# Two-site DMFT at half filling: scales, limits and crossovers

A half-filled band with on-site repulsion $U$ has one dimensionless control parameter once the shape of its free density of states is fixed. With one bath site, dynamical mean-field theory (DMFT) gives the quasiparticle weight

$$Z=1-\left(\frac{U}{U_c}\right)^2\quad (U<U_c),\qquad U_c=6\sqrt{M_2},$$

where $M_2$ is the second moment of the free density of states. The sections below derive this law, expand it in each regime and apply it to a model oxide layer with a flat band.

## 1. Model, conventions and dimensional analysis

The model is a single-band Hubbard model at zero temperature, without magnetic order, with one electron per site. The free density of states $\rho(\varepsilon)$ is normalised to one per spin and even in $\varepsilon$, and

$$M_2=\int \varepsilon^2\rho(\varepsilon)\,d\varepsilon .$$

The symbol $\omega$ is an energy measured from the chemical potential $\mu=U/2$. DMFT takes the self-energy $\Sigma(\omega)$ as local, so that the local lattice Green function is

$$G(\omega)=\int\frac{\rho(\varepsilon)\,d\varepsilon}{\omega+U/2-\varepsilon-\Sigma(\omega)} .$$

The self-energy comes from an impurity with orbital $d$, coupled by an amplitude $\gamma>0$ to one bath orbital $c$:

$$H=-\frac U2\sum_\sigma n_{d\sigma}+U n_{d\uparrow}n_{d\downarrow}+\gamma\sum_\sigma\left(d_\sigma^\dagger c_\sigma+c_\sigma^\dagger d_\sigma\right).$$

The chemical potential is included in $H$, and particle-hole symmetry puts the bath level at zero.

The impurity has two energies, $U$ and $\gamma$. Its quasiparticle weight is dimensionless, so it is a function of $U/\gamma$. The lattice has the energies $U$ and bandwidth $W$. Once self-consistency has fixed $\gamma$, the weight is a function of $U/W$ for a given band shape. Scaling $U$ and $W$ by the same factor therefore leaves $Z$ unchanged and scales every excitation energy by that factor.

## 2. The impurity self-energy

**Energies.** With two electrons, the singlet that has one electron on each orbital has energy $-U/2$. It couples with amplitude $2\gamma$ to the even combination of the two doubly occupied states, whose energy is 0. The lower eigenvalue is

$$E_0=-\frac U4-B,\qquad B=\sqrt{\frac{U^2}{16}+4\gamma^2}.$$

With one or three electrons, levels at 0 and $-U/2$ are coupled by $\gamma$, which gives

$$E_\pm=-\frac U4\pm A,\qquad A=\sqrt{\frac{U^2}{16}+\gamma^2}.$$

The remaining states are the triplet at $-U/2$ and further states at 0 or at $-U/4+B$. Since $B>A$ and $B>U/4$, the singlet at $E_0$ is the unique ground state.

**Poles.** Adding an electron costs $\omega_1=B-A$ or $\omega_2=B+A$. Particle-hole symmetry makes $G$ odd, so the removal poles lie at $-\omega_1$ and $-\omega_2$ with the same weights. The poles obey

$$\omega_1\omega_2=3\gamma^2,\qquad \omega_1^2+\omega_2^2=10\gamma^2+\frac{U^2}{4}.$$

**Weights.** Let $p$ be the total weight of the inner pair $\pm\omega_1$. Then

$$G(\omega)=\omega\left[\frac{p}{\omega^2-\omega_1^2}+\frac{1-p}{\omega^2-\omega_2^2}\right]
=\frac{\omega(\omega^2-q)}{(\omega^2-\omega_1^2)(\omega^2-\omega_2^2)},$$

with $q=\omega_1^2+\omega_2^2-m_2$, where $m_2=p\,\omega_1^2+(1-p)\,\omega_2^2$ is the second moment of the impurity spectrum. The commutator

$$[d_\sigma,H]=U\left(n_{d,-\sigma}-\tfrac12\right)d_\sigma+\gamma c_\sigma$$

gives $m_2$ as the expectation value of its anticommutator with its own adjoint. Because $(n_{d,-\sigma}-1/2)^2=1/4$, this is $m_2=U^2/4+\gamma^2$. Hence $q=9\gamma^2$.

**Self-energy.** The Dyson equation reads $G^{-1}=\omega+U/2-\gamma^2/\omega-\Sigma$. Inserting $G$ gives

$$\Sigma(\omega)-\frac U2=\frac{(\omega^2-\gamma^2)(\omega^2-9\gamma^2)-(\omega^2-\omega_1^2)(\omega^2-\omega_2^2)}{\omega(\omega^2-9\gamma^2)} .$$

The quartic and constant terms in the numerator cancel and $U^2\omega^2/4$ remains. Therefore

$$\Sigma(\omega)=\frac U2+\frac{U^2}{8}\left[\frac1{\omega-3\gamma}+\frac1{\omega+3\gamma}\right].$$

## 3. Limits of the impurity at fixed hybridisation

### Frequency

Written over a common denominator, the dynamic part is $U^2\omega/[4(\omega^2-9\gamma^2)]$. Its two expansions are

$$\Sigma-\frac U2=-\frac{U^2\omega}{36\gamma^2}\left(1+\frac{\omega^2}{9\gamma^2}+\dots\right),\qquad |\omega|<3\gamma,$$

$$\Sigma-\frac U2=\frac{U^2}{4\omega}\left(1+\frac{9\gamma^2}{\omega^2}+\dots\right),\qquad |\omega|>3\gamma.$$

The crossover lies at the self-energy poles, $|\omega|=3\gamma$. Below it the self-energy is linear in $\omega$ to leading order. Above it the leading term is that of an isolated atom.

### Interaction

The quasiparticle weight is defined by $Z=[1-\Sigma'(0)]^{-1}$. The low-frequency slope gives

$$Z=\frac{36\gamma^2}{36\gamma^2+U^2}.$$

For $U\ll 6\gamma$ and $U\gg 6\gamma$, respectively,

$$Z=1-\frac{U^2}{36\gamma^2}+\dots,\qquad Z=\frac{36\gamma^2}{U^2}\left(1-\frac{36\gamma^2}{U^2}+\dots\right).$$

The crossover $U=6\gamma$ is the point where $Z=1/2$.

The spectrum changes along with the weight. Expanding the square roots in $A$ and $B$ gives:

| Quantity | $U\ll \gamma$ | $U\gg \gamma$ |
|---|---|---|
| Inner pole $\omega_1$ | $\gamma\left[1-(U/8\gamma)^2\right]$ | $(6\gamma^2/U)\left(1-20\gamma^2/U^2\right)$ |
| Outer pole $\omega_2$ | $3\gamma\left[1+(U/8\gamma)^2\right]$ | $U/2+10\gamma^2/U$ |
| Inner weight $p$ | $1-(3U/16\gamma)^2$ | $36\gamma^2/U^2$ |

The last row follows from $p=(9\gamma^2-\omega_1^2)/(\omega_2^2-\omega_1^2)$. At large $U$ the inner weight and $Z$ share the same leading term. At small $U$ their corrections differ, because $p$ counts the whole weight of a pole at finite energy whereas $Z$ measures a slope at zero energy.

## 4. Self-consistency

One bath site leaves one number, $\gamma$, to be fixed. The two-site scheme fixes it by matching the coherent parts of the impurity and lattice Green functions. Both use the linearised self-energy $\Sigma\approx U/2+(1-1/Z)\omega$:

$$G_{\rm imp}^{\rm coh}=\frac{1}{\omega/Z-\gamma^2/\omega}=\frac Z\omega+\frac{Z^2\gamma^2}{\omega^3}+\dots,$$

$$G_{\rm lat}^{\rm coh}=\int\frac{\rho(\varepsilon)\,d\varepsilon}{\omega/Z-\varepsilon}=\frac Z\omega+\frac{Z^3M_2}{\omega^3}+\dots$$

The first terms agree. Equality of the second terms, for $Z>0$, requires

$$\gamma^2=ZM_2 .$$

The same condition is kept at $Z=0$, where it gives $\gamma=0$. Define $u=U/U_c$ with $U_c=6\sqrt{M_2}$. Inserting $\gamma^2=ZM_2$ into the impurity weight turns it into the fixed-point equation

$$Z=\frac{Z}{Z+u^2}.$$

Its roots are $Z=0$ and $Z=1-u^2$. For $u<1$ both are non-negative, and the iteration below selects between them.

### Which root the iteration reaches

Let the solver compute $Z_{n+1}=Z_n/(Z_n+u^2)$ from a start $Z_0>0$. The inverse $y_n=1/Z_n$ obeys a linear rule, $y_{n+1}=1+u^2y_n$, with the solution

$$y_n=\frac1{1-u^2}+u^{2n}\left(y_0-\frac1{1-u^2}\right)\quad(u\ne1),\qquad y_n=y_0+n\quad(u=1).$$

- For $u<1$, every positive start converges to $Z=1-u^2$.
- For $u=1$, $Z_n$ falls to zero as $1/n$.
- For $u>1$, $Z_n$ falls to zero in proportion to $u^{-2n}$.

The solution reached from a positive start is adopted from here on. It is metallic below $U_c$ and has $Z=0$ from $U_c$ upward.

### Why the factor $Z$ matters

Matching the full Green functions at high frequency gives a different condition. Their $1/\omega^3$ coefficients are $\gamma^2+U^2/4$ for the impurity and $M_2+U^2/4$ for the lattice, so equality requires $\gamma^2=M_2$. The impurity weight would then be $Z=1/(1+u^2)$, which is positive at every finite $U$. The transition at $U_c$ thus comes from the coherent matching, which lowers $\gamma$ as $Z$ falls. The price is a deficit of $(1-Z)M_2$ in the second moment of the impurity spectrum.

The reduced interaction $u=U/U_c$ is varied in the figure at fixed $M_2$, and the quasiparticle weight is plotted for both matching conditions. The two curves start together at small $u$, but coherent matching brings $Z$ to zero at $u=1$, where full matching still gives $Z=1/2$ and then a gradual decrease without a transition.

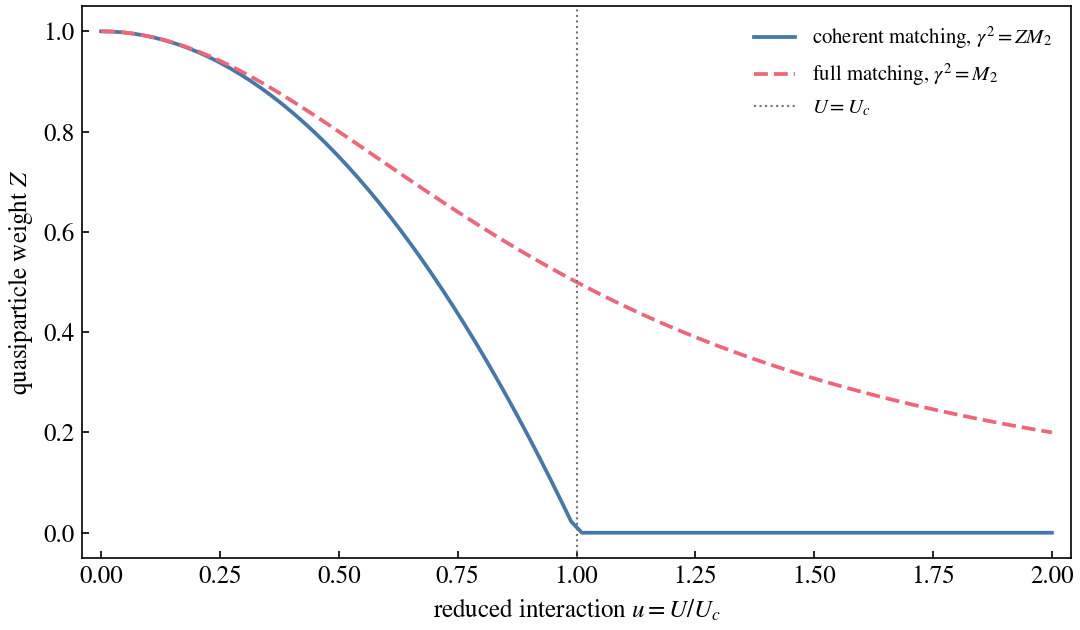

## 5. Limits of the self-consistent solution

### Weak interaction

For $u\ll1$,

$$Z=1-u^2,\qquad \gamma=\sqrt{M_2}\left(1-\frac{u^2}{2}+\dots\right).$$

The expansion of $Z$ ends at second order. At fixed $\gamma=\sqrt{M_2}$ the impurity formula has a term $+u^4$. The reduction of $\gamma^2$ by the factor $1-u^2$ adds $-u^4$, and the two cancel.

### Approach to the transition

Let $\delta=1-U/U_c$ be small and positive. Then

$$Z=2\delta-\delta^2,\qquad \gamma=\sqrt{2\delta M_2}\left(1-\frac\delta4+\dots\right).$$

Two energy scales vanish with different powers. The self-energy poles at $\pm3\gamma$ move inward as $\delta^{1/2}$. The linearised self-energy gives a quasiparticle band $\omega=Z\varepsilon$ of width $ZW$, which shrinks as $\delta$.

The crossover between the weakly and strongly renormalised metal can be placed at $Z=1/2$, which gives

$$U_\times=\frac{U_c}{\sqrt2}.$$

The impurity criterion $U=6\gamma$ gives the same point, since $U/6\gamma=u/\sqrt{1-u^2}$ equals one at $u=1/\sqrt2$.

### Insulating side

For $U\ge U_c$, $\gamma=0$ and the self-energy is $\Sigma=U/2+U^2/(4\omega)$. The lattice poles satisfy $\omega^2-\varepsilon\omega-U^2/4=0$, so

$$\omega_\pm(\varepsilon)=\frac{\varepsilon\pm\sqrt{\varepsilon^2+U^2}}{2}.$$

Both branches rise with $\varepsilon$. For a band that occupies $-W/2<\varepsilon<W/2$, the gap runs from $\omega_-(W/2)$ to $\omega_+(-W/2)$:

$$\Delta=\sqrt{U^2+\frac{W^2}{4}}-\frac W2=U-\frac W2+\frac{W^2}{8U}+\dots$$

The last form holds for $U\gg W/2$.

Just below $U_c$ the lattice poles solve

$$(\omega-\varepsilon)(\omega^2-9\gamma^2)=\frac{U^2\omega}{4}.$$

As $\gamma\to0$, two roots tend to $\omega_\pm(\varepsilon)$. The third is $\omega=36\gamma^2\varepsilon/U^2$ to leading order, which tends to $Z\varepsilon$ at the transition. The narrow quasiparticle band therefore sits inside a gap that is already open. At $U_c$ its weight and width vanish while $\Delta$ stays finite.

## 6. The flat band

For $\rho=1/W$ on $-W/2<\varepsilon<W/2$,

$$M_2=\frac1W\int_{-W/2}^{W/2}\varepsilon^2\,d\varepsilon=\frac{W^2}{12},\qquad U_c=\sqrt3\,W,\qquad Z=1-\frac{U^2}{3W^2}.$$

The crossover lies at $U_\times=\sqrt{3/2}\,W$, and the gap at the transition is $\Delta(U_c)=(\sqrt{13}-1)W/2$.

### Bandwidth as the control parameter

At fixed $U$ the transition is reached by narrowing the band to $W_c=U/\sqrt3$. In terms of $x=(W-W_c)/W_c$,

$$Z=1-\frac1{(1+x)^2}.$$

A wide band has $Z\to1$ with the correction $-1/x^2$. Near the transition $Z=2x-3x^2+\dots$. The crossover $Z=1/2$ lies at $W=\sqrt2\,W_c$.

The logarithmic sensitivities are

$$\frac{\partial\ln Z}{\partial\ln W}=-\frac{\partial\ln Z}{\partial\ln U}=\frac{2(1-Z)}{Z}.$$

They are opposite because $Z$ depends on the ratio $U/W$. They grow as $2/Z$ when $Z\to0$, so a fixed relative error in the bandwidth produces a growing relative error in $Z$.

### When the quasiparticle band is linear

The linearised band extends to $|\omega|=ZW/2$, and the self-energy poles lie at $3\gamma=\sqrt{3Z}\,W/2$. Their ratio is

$$\frac{ZW/2}{3\gamma}=\sqrt{\frac Z3}.$$

By the low-frequency expansion in Section 3, the relative correction to the linear self-energy at the edge of this band is $Z/3$ to leading order. The linear description therefore improves towards the transition.

## 7. Numbers for a model oxide layer

Take a correlated oxide layer as a model system with one half-filled orbital per site and a flat band. The assumed bandwidth is $W=$ 2 eV. The results belong to this model. The derived scales are:

- $\sqrt{M_2}=$ 0.577 eV
- $U_c=$ 3.46 eV
- $U_\times=$ 2.45 eV

The next table uses four assumed interactions on the metallic side.

| $U$ (eV) | $Z$ | $\gamma$ (eV) | $3\gamma$ (eV) | $ZW$ (eV) | $2(1-Z)/Z$ |
|---|---|---|---|---|---|
| 1 | 0.917 | 0.553 | 1.66 | 1.83 | 0.182 |
| 2 | 0.667 | 0.471 | 1.41 | 1.33 | 1 |
| 3 | 0.250 | 0.289 | 0.866 | 0.500 | 6 |
| 3.4 | 0.0367 | 0.111 | 0.332 | 0.0733 | 52.5 |

The first two rows lie below $U_\times$ and the last two above it. In the last row the leading critical form $Z\approx2\delta$ gives 0.0370, against 0.0367 from the full law.

On the insulating side, an assumed $U=$ 4 eV gives a gap of 3.12 eV. The three-term large-$U$ form gives 3.12 eV. At the transition itself the gap is 2.61 eV.

### Cost of convergence

For $u<1$, reducing the deviation of $1/Z_n$ from its fixed point by a factor $r$ takes

$$n=\frac{\ln r}{-\ln(1-Z)}$$

iterations, rounded up to a whole number. This tends to $\ln r/Z$ near the transition. For $r=$ 1000 the formula gives $n=$ 2.78 at $U=$ 1 eV, 24.0 at $U=$ 3 eV and 185 at $U=$ 3.4 eV.

A stopped run can imitate a metal. At $U=U_c$ and with $Z_0=1$, the iteration gives $Z_n=1/(n+1)$. After 20 steps it shows $Z_n=$ 0.0476, which is larger than the converged weight in the last row of the table. Comparing $U$ with $U_c$ removes this ambiguity: below $U_c$ the inverse weight approaches $1/(1-u^2)$, and at $U_c$ it grows by one per step.

## 8. Summary of regimes

| Regime | Condition | Leading behaviour |
|---|---|---|
| Weakly renormalised metal | $U\ll U_c$ | $Z=1-u^2$, $\gamma\to\sqrt{M_2}$ |
| Crossover | $U=U_c/\sqrt2$ | $Z=1/2$, $U=6\gamma$ |
| Critical metal | $0<\delta\ll1$ | $Z\to2\delta$, $\gamma\to\sqrt{2\delta M_2}$ |
| Insulator, flat band | $U\ge\sqrt3\,W$ | $Z=0$, $\Delta=\sqrt{U^2+W^2/4}-W/2$ |

These results rest on a half-filled single band with an even density of states, zero temperature, no magnetic order, a local self-energy, one bath site and the coherent matching condition $\gamma^2=ZM_2$. Under these premises the band shape enters $Z$ through $M_2$ alone, while the gap formula also uses the band edges.